# Apparent mobility of a quasi-ballistic channel: response to single changes

## Question

A model two-dimensional semiconductor channel has length $L$ = 10 nm and temperature $T$ = 300 K. Its long-channel mobility $u$ = 100 cm²/(V s) and its effective mass $m$ = 0.3 $m_e$ are assumed parameters. Predict the sign and size of the change in apparent mobility $u_\text{app}$ for each case, first by reasoning and then by calculation.

- **A.** $L$ is halved; $u$, $m$, $T$ are held.
- **B.** $u$ is halved; $L$, $m$, $T$ are held.
- **C.** $m$ is doubled; $u$, $L$, $T$ are held.
- **D.** $T$ is raised to $T'$ = 400 K; $u$, $L$, $m$ are held.
- **E.** $T$ is raised to the same $T'$; the backscattering mean free path $\lambda$, $L$, $m$ are held.

The sheet density $n$ is the same in all cases.

## Premises and conventions

- One isotropic parabolic band; nondegenerate carriers (Maxwell–Boltzmann statistics).
- Linear regime, $qV\ll kT$, with $q>0$ the elementary charge and $V$, $I$ taken as magnitudes.
- Reflectionless contacts that inject thermal carriers.
- Elastic scattering; $1/\lambda$ is the backscattering probability per unit length, equal for both directions, all energies and all positions.
- Apparent mobility is defined by the conductance $G=I/V$ of a channel of width $W$: $u_\text{app}=GL/(Wqn)$.

## Result

**Thermal velocity.** The mean forward velocity of the forward-moving half of the carriers is

$$v_T=\frac{\int_0^\infty v\,e^{-mv^2/2kT}dv}{\int_0^\infty e^{-mv^2/2kT}dv}=\sqrt{\frac{2kT}{\pi m}}.$$

**Transmission.** Let $F_+$ and $F_-$ be the forward and backward fluxes of carriers injected at the source. Backscattering exchanges them:

$$\frac{dF_+}{dx}=\frac{dF_-}{dx}=-\frac{F_+-F_-}{\lambda}.$$

The net flux $J=F_+-F_-$ is therefore constant. For these carriers $F_-(L)=0$, so $F_+(L)=J$ and $F_+(0)=J(1+L/\lambda)$. The transmitted fraction is

$$\mathcal T=\frac{J}{F_+(0)}=\frac{\lambda}{L+\lambda}.$$

**Current.** At equilibrium half the carriers move forward, so the one-way flux per width is $nv_T/2$. A bias $V$ lowers the opposing injection by the factor $e^{-qV/kT}$. The difference is of first order in $V$, so its prefactor is taken at zero bias:

$$I=qW\,\mathcal T\,\frac{nv_T}{2}\,\frac{qV}{kT}.$$

The definition of $u_\text{app}$ then gives

$$u_\text{app}=\frac{qv_T}{2kT}\,\frac{L\lambda}{L+\lambda}.$$

The limit $L\to\infty$ is the long-channel mobility $u$; the limit $\lambda\to\infty$ is the ballistic mobility $u_B$:

$$u=\frac{q\lambda v_T}{2kT},\qquad u_B=\frac{qLv_T}{2kT}=\frac{qL}{\sqrt{2\pi mkT}}.$$

Hence

$$\boxed{\frac1{u_\text{app}}=\frac1u+\frac1{u_B},\qquad u_\text{app}=u\,\frac{L}{L+\lambda}}$$

## Starting point

| Quantity | Value |
|---|---|
| $v_T$ | 9.82 × 10⁴ m/s |
| $u_B$ | 190 cm²/(V s) |
| $\lambda=2kTu/(qv_T)$ | 5.26 nm |
| $u_\text{app}$ | 65.5 cm²/(V s) |

The ballistic term contributes the share

$$s=\frac{u_\text{app}}{u_B}=\frac{\lambda}{L+\lambda}$$

of $1/u_\text{app}$; the scattering term contributes $1-s$. Here $s$ = 0.345. Since $\lambda<L$, $s<1/2$.

Channel length $L$ runs along the horizontal axis of the plot, with $u$ = 100 cm²/(V s), $m$ = 0.3 $m_e$ and $T$ = 300 K held fixed. The apparent mobility approaches $u_B$ in short channels and $u$ in long ones. The two limits cross at $L=\lambda$, where $u_\text{app}$ is half of either; the starting point at 10 nm lies on the long-channel side of this crossing.

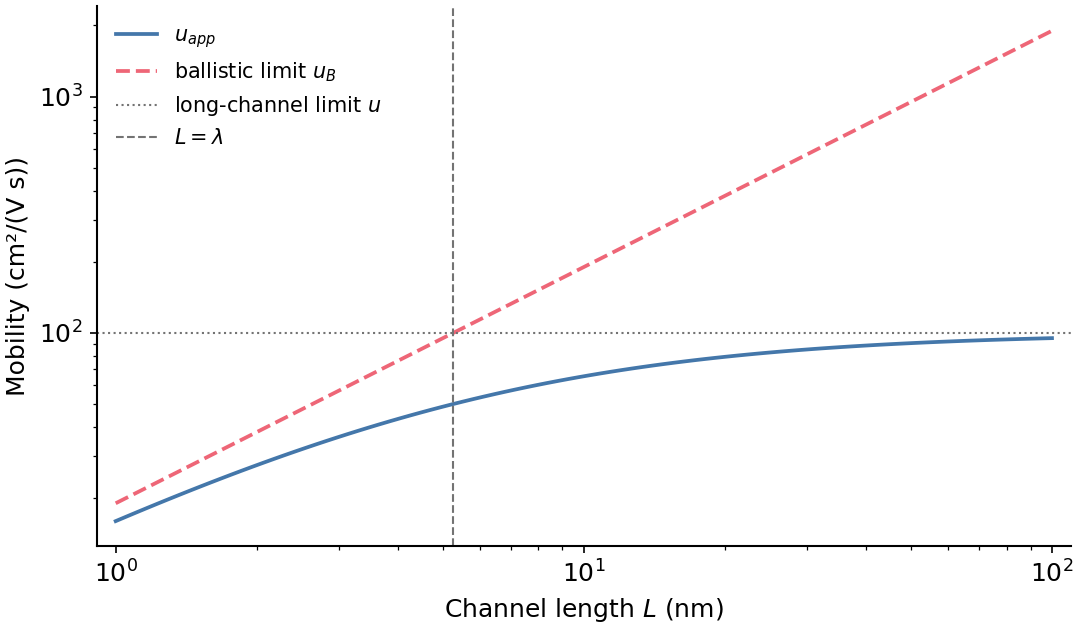

If $u$ is multiplied by $g$ and $u_B$ by $f$, the terms $1/u$ and $1/u_B$ are divided by $g$ and $f$. The new apparent mobility, relative to the old one, is

$$\rho=\frac{u_\text{app}'}{u_\text{app}}=\frac{1}{(1-s)/g+s/f}.$$

## Reasoning

The inequality $0<s<1/2$ already brackets responses A to D.

**A: decrease.** $u_B\propto L$, so the ballistic term doubles. It is the smaller term: $\rho=1/(1+s)$ lies between $2/3$ and 1.

**B: larger decrease.** The scattering term doubles. It is the larger term: $\rho=1/(2-s)$ lies between $1/2$ and $2/3$.

**C: decrease, weaker than A.** $u_B\propto m^{-1/2}$, so the ballistic term grows by $\sqrt2$ instead of 2. The bound $s<1/2$ gives $\rho>2/(1+\sqrt2)$ = 0.828. Holding $u$ while $v_T$ falls requires a longer $\lambda$; the factor $L/(L+\lambda)$ therefore falls.

**D: decrease, weaker than C.** $u_B\propto T^{-1/2}$. The rise in $v_T$ is outweighed by the factor $1/T$ from the linearised injection difference. The ballistic term grows by $\sqrt{T'/T}<\sqrt2$, and $\rho>2/(1+\sqrt{T'/T})$ = 0.928.

**E: decrease, stronger than D.** With $\lambda$ held, $u$ also scales as $T^{-1/2}$. Both terms grow by the same factor, so the shares drop out: $\rho=\sqrt{T/T'}$.

## Calculation

Recompute $u$, $u_B$ and $\lambda$ for each case, then add the reciprocals. Mobilities are in cm²/(V s).

| Case | $u'$ | $u_B'$ | $\lambda'$ (nm) | $u_\text{app}'$ | $\rho$ | Change (%) |
|---|---|---|---|---|---|---|
| A | 100 | 95.0 | 5.26 | 48.7 | 0.744 | -25.6 |
| B | 50 | 190 | 2.63 | 39.6 | 0.604 | -39.6 |
| C | 100 | 134 | 7.44 | 57.3 | 0.875 | -12.5 |
| D | 100 | 165 | 6.08 | 62.2 | 0.949 | -5.1 |
| E | 86.6 | 165 | 5.26 | 56.7 | 0.866 | -13.4 |

All five signs, the brackets of A to D and the ratio of E agree with the reasoning.

**Conductance in case A.** A lower apparent mobility does not mean a lower conductance. From $G=Wqnu_\text{app}/L$ and the boxed result, $G\propto1/(L+\lambda)$ at fixed $W$, $n$, $u$. Halving $L$ gives

$$\frac{G'}{G}=\frac{L+\lambda}{L/2+\lambda},$$

which equals 1.49. The conductance rises, but by less than the factor 2 of a channel with constant apparent mobility.

## Small changes

Differentiating the reciprocal sum gives

$$d\ln u_\text{app}=(1-s)\,d\ln u+s\,d\ln u_B.$$

The local exponents $p=d\ln u_\text{app}/d\ln X$ at the starting point are:

| Varied $X$ | Held | $p$ | Value |
|---|---|---|---|
| $L$ | $u,m,T$ | $s$ | 0.345 |
| $u$ | $L,m,T$ | $1-s$ | 0.655 |
| $m$ | $u,L,T$ | $-s/2$ | −0.172 |
| $T$ | $u,L,m$ | $-s/2$ | −0.172 |
| $T$ | $\lambda,L,m$ | $-1/2$ | $-1/2$ |

The two temperature rows differ because holding $u$ leaves the scattering term unchanged, whereas holding $\lambda$ makes it grow with $T$. A temperature response is therefore defined once the held quantity is named.